# Threshold hysteresis from the frozen trap window

Dear colleague,

The threshold of your 4H-SiC MOSFET at 448 K, read 1 ms after each sweep end, differs between the two sweep directions because some interface traps cannot change their charge within that time. For a uniform trap density the hysteresis is

$$
\Delta V=\frac{qD_{it}}{C_{ox}}\Big[E_g-kT(\ln A_n+\gamma)-kT(\ln A_p+\gamma)\Big],
$$

$$
A_n=s_nv_nN_ct_m,\qquad A_p=s_pv_pN_vt_m ,
$$

while $A_n$ and $A_p$ are large compared with 1 and the bracket is positive and large compared with $kT$. Here $\gamma$ is Euler's constant. I derive this from a model with three trap levels, solve it in closed form, and then follow the hysteresis to the point where the bracket vanishes.

## Premises and conventions

The device is n-channel. I define $\Delta V$ as the threshold after the positive sweep end minus the threshold after the negative one. Energies are in eV, $D_{it}$ is a number per area and per eV, and $q$ is the positive elementary charge. The premises are these:

1. Each trap sits at the interface, holds zero or one electron, and acts independently of the others.
2. The positive end fills every trap with an electron, and the negative end empties every trap.
3. From the sweep end until readout at $t_m$ there is emission but no capture of free carriers.
4. Both thresholds are read at the same surface potential, and all charge other than the trap charge is the same in both readings.
5. Capture cross-sections $s_n,s_p$ do not depend on trap energy, the degeneracy factors are 1, and the bands are nondegenerate.

With thermal velocities $v_n,v_p$ and effective band densities $N_c,N_v$, detailed balance gives a trap at energy $E$ the emission rates

$$
e_n=s_nv_nN_c\,e^{-(E_c-E)/kT},\qquad e_p=s_pv_pN_v\,e^{-(E-E_v)/kT}.
$$

An extra trapped electron adds the charge $-q$, whether the trap is a donor or an acceptor. At fixed surface potential, the gate must supply a compensating voltage. For levels $j$ with areal densities $N_j$ and occupations $f_j$, therefore,

$$
\Delta V=\frac{q}{C_{ox}}\sum_j N_j\,\big(f_j^{+}-f_j^{-}\big),
$$

where the superscript names the preceding sweep end.

## One level

Electron emission empties a filled trap. Hole emission fills an empty one, because it lifts an electron from the valence band into the trap. The occupation thus obeys

$$
\frac{df}{dt}=-e_nf+e_p(1-f),
$$

with the solution

$$
f(t)=\frac{e_p}{e_n+e_p}+\Big(f(0)-\frac{e_p}{e_n+e_p}\Big)e^{-(e_n+e_p)t}.
$$

The two histories start from $f(0)=1$ and $f(0)=0$. Their common stationary part cancels in the difference:

$$
S\equiv f^{+}(t_m)-f^{-}(t_m)=e^{-(e_n+e_p)t_m}.
$$

So $S$ is the fraction of a level's full charge difference that survives until readout. Both rates enter it, whichever end the sweep came from. With the scaled depth $x=(E_c-E)/kT$ and the scaled gap $g=E_g/kT$,

$$
S(x)=\exp\!\big(-A_ne^{-x}-A_pe^{x-g}\big).
$$

A level near the conduction band loses its difference by electron emission, and a level near the valence band loses it by hole emission.

## Three levels, with numbers

To show one level lost at each band edge and one kept between them, a model needs three levels. I divide the gap into three equal cells and put one level in each, at the depths

$$
E_c-E_j=(j+u)\frac{E_g}{3},\qquad j=0,1,2,\qquad 0<u<1 .
$$

Each level has areal density $N=D_{it}E_g/3$. The offset $u$ moves the whole ladder through the gap. The hysteresis of this model is

$$
\Delta V_3(u)=\frac{qD_{it}E_g}{3C_{ox}}\sum_{j=0}^{2}S\!\left(\frac{(j+u)g}{3}\right).
$$

For the gap I take the compiled value 3.26 eV (Deguchi 2016). Its temperature is not stated, and I use it as the model's gap at 448 K. The remaining parameters are assumed:

| Assumed parameter | Electrons | Holes |
|---|---|---|
| cross-section (cm²) | 10⁻¹⁵ | 10⁻¹⁴ |
| thermal velocity (cm/s) | 2 × 10⁷ | 10⁷ |
| effective band density (cm⁻³) | 3 × 10¹⁹ | 5 × 10¹⁹ |

I also assume $D_{it}=$ 10¹¹ cm⁻² eV⁻¹ and an oxide of thickness 50 nm with relative permittivity 3.9. The voltages below are therefore those of the model.

These inputs give $kT=$ 38.6 meV, $A_n=$ 6.00 × 10⁸, $A_p=$ 5.00 × 10⁹ and $C_{ox}=$ 69.1 nF/cm². One fully surviving level contributes 252 mV. Three positions of the ladder give:

| $u$ | $S_0$ | $S_1$ | $S_2$ | Sum | $\Delta V_3$ (mV) |
|---|---|---|---|---|---|
| 1/8 | 0 | 1.000 | 0.904 | 1.904 | 480 |
| 1/2 | 0 | 1.000 | 0 | 1.000 | 252 |
| 7/8 | 0.988 | 1.000 | 0 | 1.988 | 501 |

With the ladder centred, the middle level alone survives. Moving the ladder either way brings one of the outer levels into the frozen region.

## From the ladder to a uniform density

Now take a set of devices whose offsets $u$ are spread evenly between 0 and 1. As $u$ runs through this interval, the three levels sweep the three cells, which together cover the gap once. With $x=(j+u)g/3$,

$$
\int_0^1\!du\sum_{j=0}^{2}S\!\left(\frac{(j+u)g}{3}\right)=\frac{3}{g}\int_0^gS(x)\,dx .
$$

Multiplication by $qD_{it}E_g/(3C_{ox})$ gives the mean hysteresis

$$
\overline{\Delta V_3}=\frac{qD_{it}kT}{C_{ox}}\,J,\qquad J=\int_0^gS(x)\,dx .
$$

This is identical to the hysteresis of a single device with the uniform density $D_{it}$, since there the sum over levels is the same integral. The three-level model thus reproduces the uniform density exactly after averaging over $u$. The argument also works with a single level of density $D_{it}E_g$ placed evenly over the gap, which is the smallest version of the model.

## The integral in closed form

Define

$$
p=A_nA_p\,e^{-g},
$$

and shift the variable by $x=\ln(A_n/\sqrt p)+w$. Then $A_ne^{-x}=\sqrt p\,e^{-w}$ and $A_pe^{x-g}=\sqrt p\,e^{w}$, so that

$$
\int_{-\infty}^{\infty}S\,dx=\int_{-\infty}^{\infty}e^{-2\sqrt p\cosh w}\,dw=2K_0(2\sqrt p),
$$

where $K_0$ is the modified Bessel function of the second kind.

The physical integral $J$ stops at the band edges. The part beyond the conduction-band edge is smaller than

$$
\int_{-\infty}^{0}e^{-A_ne^{-x}}dx=\int_{A_n}^{\infty}\frac{e^{-s}}{s}\,ds<\frac{e^{-A_n}}{A_n},
$$

and the other side obeys the same bound with $A_p$. Hence

$$
0<2K_0(2\sqrt p)-J<\frac{e^{-A_n}}{A_n}+\frac{e^{-A_p}}{A_p}.
$$

With the values of $A_n$ and $A_p$ above, I can use $2K_0$ for $J$ in every number that follows.

The known series of $K_0$, written with the harmonic numbers $H_k$ and $H_0=0$, is

$$
2K_0(2\sqrt p)=\sum_{k=0}^{\infty}\frac{p^k}{(k!)^2}\,(L+2H_k),\qquad L=-\ln p-2\gamma .
$$

Its first term is

$$
L=g-\ln A_n-\ln A_p-2\gamma .
$$

Multiplied by $qD_{it}kT/C_{ox}$, this is the result stated at the start. The next term is $p(L+2)$. Here $p=$ 6.36 × 10⁻¹⁹, so the next term equals 2.72 × 10⁻¹⁷, against a first term of 40.7.

## What the window means

Write the bracket as a window $W=E_g-\Delta_n-\Delta_p$, with

$$
\Delta_n=kT(\ln A_n+\gamma),\qquad \Delta_p=kT(\ln A_p+\gamma).
$$

In your setting $\Delta_n=$ 0.803 eV below the conduction band and $\Delta_p=$ 0.884 eV above the valence band. The window between them is $W=$ 1.57 eV wide, and the hysteresis is

$$
\Delta V=\frac{qD_{it}W}{C_{ox}}=\ 
$$

365 mV.

Each edge of the frozen region is smooth. Near the conduction band, $S=\exp(-e^{-v})$ with $v=x-\ln A_n$. It rises from 1/10 to 9/10 over an energy

$$
kT\ln\frac{\ln 10}{\ln(10/9)},
$$

which is 119 meV. A sharp step encloses the same area as this smooth edge if it stands at $v=\gamma$, where $e_nt_m=e^{-\gamma}$. That is the origin of the two constants $\gamma$. A step placed at $e_nt_m=1$, with its counterpart for holes, would overstate the hysteresis by $2\gamma qD_{it}kT/C_{ox}$, here 10.3 mV.

The steps also explain the three-level table. Both $\Delta_n$ and $\Delta_p$ are smaller than $E_g/3$, so the middle level lies in the window at every offset. The level $j=2$ joins it for $u<1-3\Delta_p/E_g$, which is 0.186. The level $j=0$ joins it for $u>3\Delta_n/E_g$, which is 0.739. These two ranges do not overlap. The mean number of frozen levels is therefore

$$
1+\Big(1-\frac{3\Delta_p}{E_g}\Big)+\Big(1-\frac{3\Delta_n}{E_g}\Big)=\frac{3W}{E_g},
$$

or 1.45. Direct integration of the smooth three-level sum over $u$ gives 1.45. Multiplying by 252 mV per level returns the hysteresis of the uniform density.

## How the window closes

Since $p$ is proportional to $t_m^2$, a readout later by a factor $r$ lowers $L$ by $2\ln r$. While the first term of the series suffices,

$$
\frac{\partial\,\Delta V}{\partial\ln t_m}=-\frac{2qD_{it}kT}{C_{ox}} .
$$

This is a loss of 41.2 mV per decade of readout time. One factor $kT$ comes from each edge.

The bracket reaches zero at

$$
t_c=t_m\,e^{W/2kT},
$$

which is 7.04 × 10⁵ s if premise 3 holds that long. The trap that sets this time is the slowest one in the gap. Because $e_n+e_p\ge2\sqrt{e_ne_p}$, and the product $e_ne_p$ does not depend on $E$, the smallest total rate is $2\sqrt p/t_m$. It occurs where $e_n=e_p$, at the depth

$$
E_c-E=\frac{E_g}{2}+\frac{kT}{2}\ln\frac{A_n}{A_p},
$$

or 1.59 eV. The lifetime of that trap's charge difference is $\tau=t_m/(2\sqrt p)=$ 6.27 × 10⁵ s, and $t_c=2e^{-\gamma}\tau$.

The hysteresis itself does not drop to zero at $t_c$, because $K_0$ is positive. In units of $qD_{it}kT/C_{ox}$ the comparison reads:

| Readout time$/t_c$ | Logarithmic result $L$ | Closed form $2K_0$ |
|---|---|---|
| 0.135 | 4 | 4.03 |
| 0.368 | 2 | 2.17 |
| 0.607 | 1 | 1.36 |
| 1 | 0 | 0.708 |

For $L\ge0$ every further term of the series is positive, so the logarithmic result lies below the closed form throughout this range. Near and beyond $t_c$, use

$$
\Delta V=\frac{2qD_{it}kT}{C_{ox}}\,K_0\!\big(2\sqrt{A_nA_p}\;e^{-E_g/2kT}\big).
$$

How late can the threshold be read before the logarithmic result fails? Both forms of $\Delta V$ are plotted against the readout time at 448 K, with $D_{it}=$ 10¹¹ cm⁻² eV⁻¹ and the oxide, gap and emission parameters of the model held fixed. They run together at first and separate as $t_c$ approaches; beyond it the logarithmic result turns negative, while the closed form levels off towards zero and stays positive.

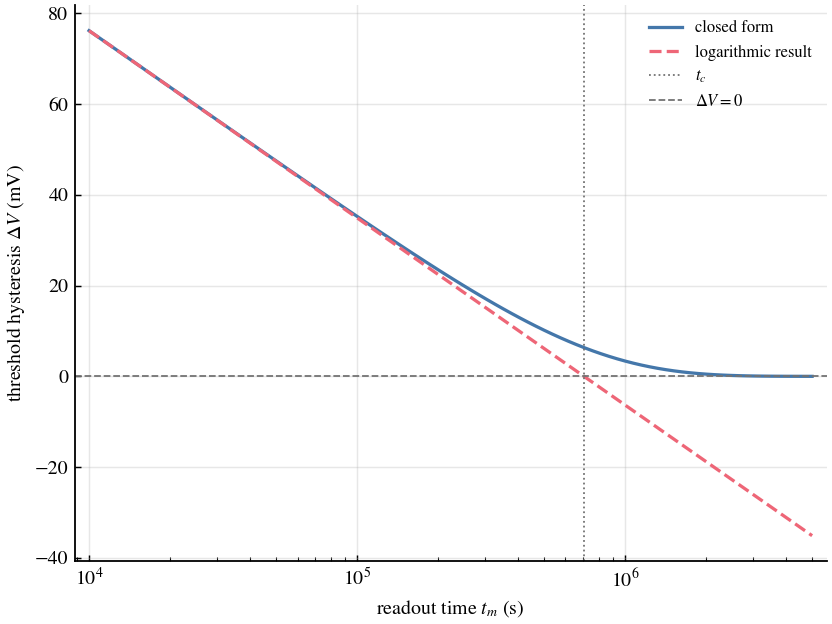

## Reading the parameters back

Two readout times $t_1<t_2$ at one temperature separate the trap density from the emission prefactors. Subtracting the two logarithmic results removes the gap and all cross-sections:

$$
D_{it}=\frac{C_{ox}\,[\Delta V(t_1)-\Delta V(t_2)]}{2q\,kT\ln(t_2/t_1)} .
$$

Take made-up readings of 0.37 V at 1 ms and 0.29 V at 100 ms, with the oxide above. They give $D_{it}=$ 9.70 × 10¹⁰ cm⁻² eV⁻¹. The first reading then corresponds to a window $W=C_{ox}\Delta V(t_1)/(qD_{it})$ of 1.64 eV.

Define the prefactors $\nu_n=s_nv_nN_c$ and $\nu_p=s_pv_pN_v$. Solving the window equation for their geometric mean gives

$$
\sqrt{\nu_n\nu_p}=\frac{1}{t_1}\exp\!\Big(\frac{E_g-W}{2kT}-\gamma\Big),
$$

which is 6.86 × 10¹¹ s⁻¹ for these readings. The hysteresis depends on the prefactors through their product, so readout times at one temperature cannot assign separate values to $\nu_n$ and $\nu_p$.